# Three fits agree, at the wrong gap

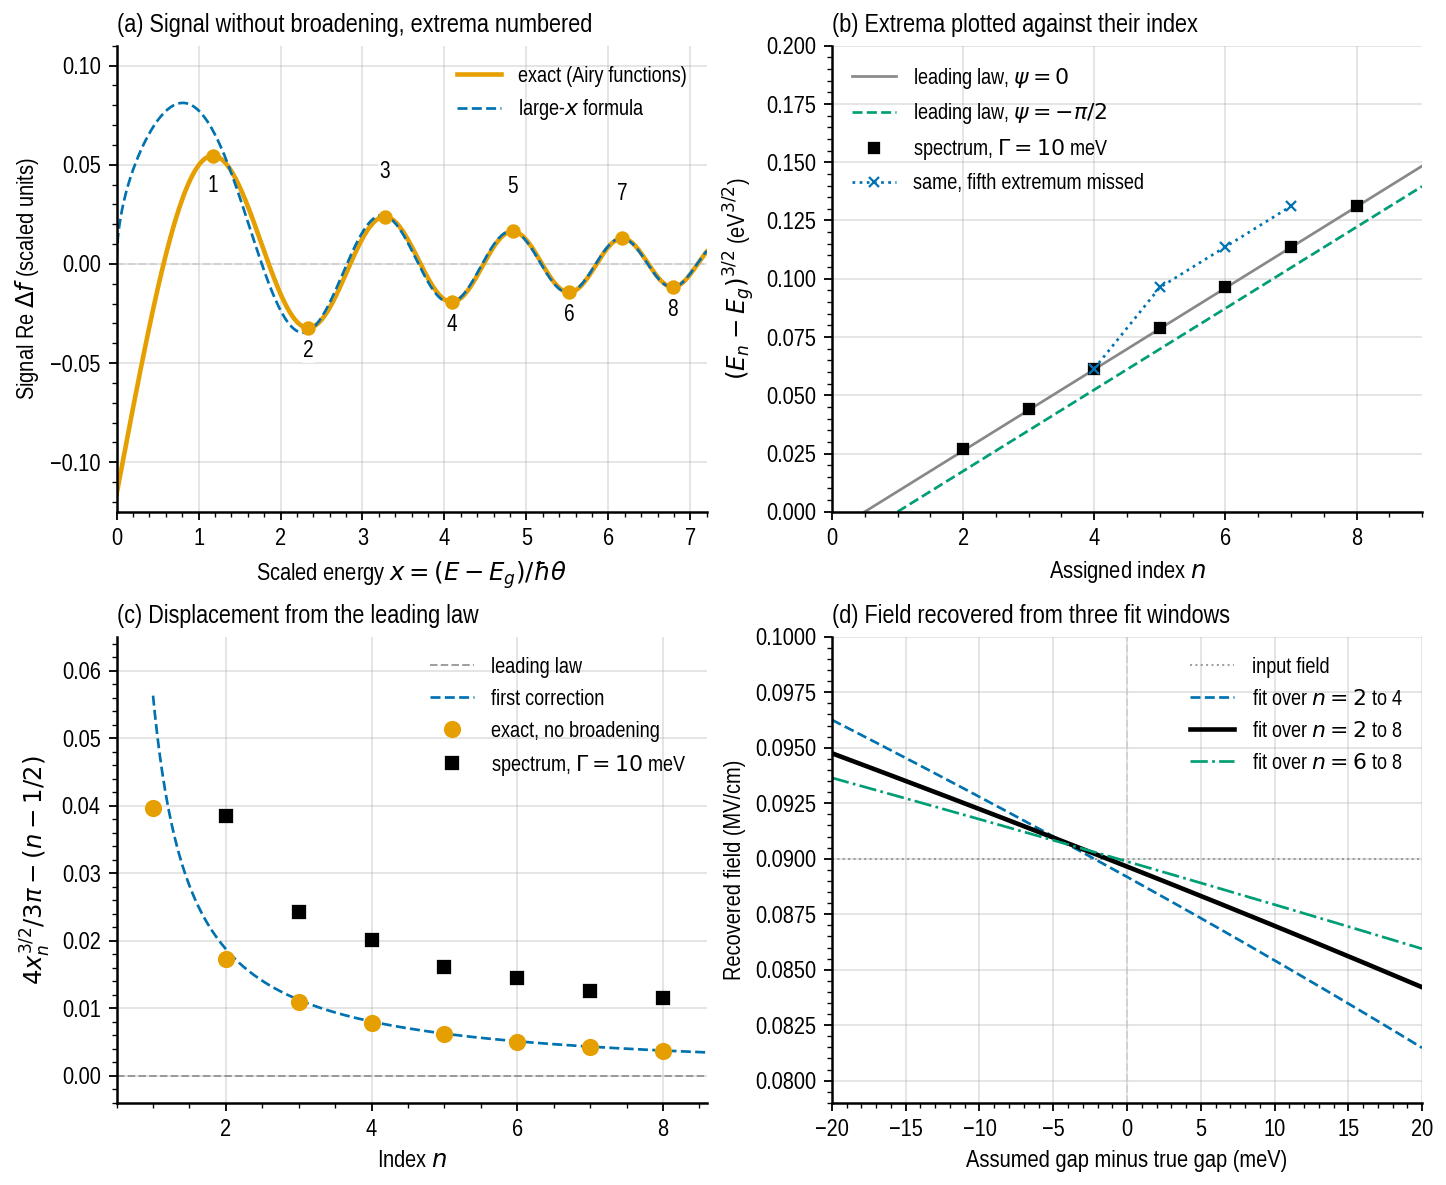

The spectrum is synthetic: modulated reflectance of GaAs in a uniform field of 0.09 MV/cm, computed for one parabolic band edge, without attraction between electron and hole. I know the field because I put it in. The job is to get it back from the wiggles.

The recipe is short. Number the maxima and minima together, as in (a). Subtract the band gap $E_g$ from each photon energy $E_n$, raise the result to the power 3/2, and plot it against the number $n$, as in (b). The slope is proportional to the field. Two settings are mine to choose: the value of the gap, and which extrema go into the fit.

Panel (d) turns both knobs. What caught my eye is where the three lines meet. They come together within little more than 1 meV of each other, but to the left of the vertical line that marks the true gap.

That matters, because I had a plan for samples whose gap I don't know well: adjust the gap until early and late extrema give the same field. Here that plan would settle on a gap that is too low. Why?

## Two small effects, one sum

My suspect is panel (c). It shows how far each extremum sits above the simple straight-line law, measured in steps of $n$. The black squares, which belong to the spectrum I fitted, start high and sink. A sinking displacement makes the fitted slope too small.

For three equally spaced points, the fitted slope depends only on the two outer ones. In the window $n=2$ to 4 the squares fall from 0.038 to 0.020, so the slope error is

$$\frac{0.020-0.038}{2}=-0.009,$$

or −0.9%, since the ideal slope is one step per step. The same sum with the squares at 6 and 8 gives only about −0.15%. So at the true gap both windows read low, the early one more so. The order of the lines on the vertical line in (d) agrees.

Now the gap knob. If I assume a gap too low by a small amount $\delta$, each point in (b) rises by $\tfrac32\sqrt{E_n-E_g}\,\delta$. Later points rise more, so the slope grows. But a square root is steepest at the start, so the early window should gain more.

The square root is the cube root of the height in (b). For $n=2$ and 4, heights of 0.027 and 0.061 give 0.300 and 0.394 (in eV$^{1/2}$). With $\delta=1$ meV, the slope grows by

$$\frac32\times\frac{0.394-0.300}{2}\times0.001=7.05\times10^{-5}\ \text{eV}^{3/2}.$$

The ideal slope is 0.0175 eV$^{3/2}$, so this is a gain of 0.40% per meV. The late window, treated the same way, gains 0.21% per meV.

The early window therefore starts 0.75% behind and catches up by 0.19% per meV:

$$\frac{0.75}{0.19}\approx4\ \text{meV}.$$

Go to −4 on the horizontal axis of (d) and look straight up. The blue dashed and teal lines cross there. The suspect did it.

## Why agreement overshoots

The sum also shows why the meeting point cannot lie on the correct field. To reach the true value, the early window needs a shift of about $0.9/0.40\approx2.2$ meV. The late window needs only $0.15/0.21\approx0.7$ meV. When the early one arrives, the late one has already gone past, and the two meet further on.

Read the height of the crossing: that is the field my plan would have reported. It lies on the opposite side of the dotted line from all three answers at the true gap, and further from it than the black line's answer there. Making the fits agree would have made the full fit worse.

How much of this comes from broadening, the 10 meV blur caused by the short lifetime of the excited states? The orange circles in (c) have none. They fall from about 0.017 to 0.008 in the early window and from 0.005 to 0.004 in the late one. That puts the early window 0.4% behind, and with the same catching-up rate the lines would meet near −2 meV. So about half the false shift would remain in a perfectly sharp spectrum. It comes from using a law for high energies on extrema close to the gap.

**Settings for next time.** Take the gap from a separate measurement, not from agreement between windows. If the gap is uncertain, favour the late extrema: their line in (d) is the flattest, and it passes closest to the input field at the true gap. The price in a real sample is that later wiggles are more strongly damped, and that the bands depart further from parabolas up there.

That departure also rules out a tempting repair. Subtracting the displacement in (c) from every point would make the windows meet at the true gap here, where the band is a perfect parabola. In real GaAs, a rough estimate has the band shape lowering the late slope by about 2% more than the early one. At 0.19% per meV, that moves the meeting point some 10 meV the other way, to a gap that is too high.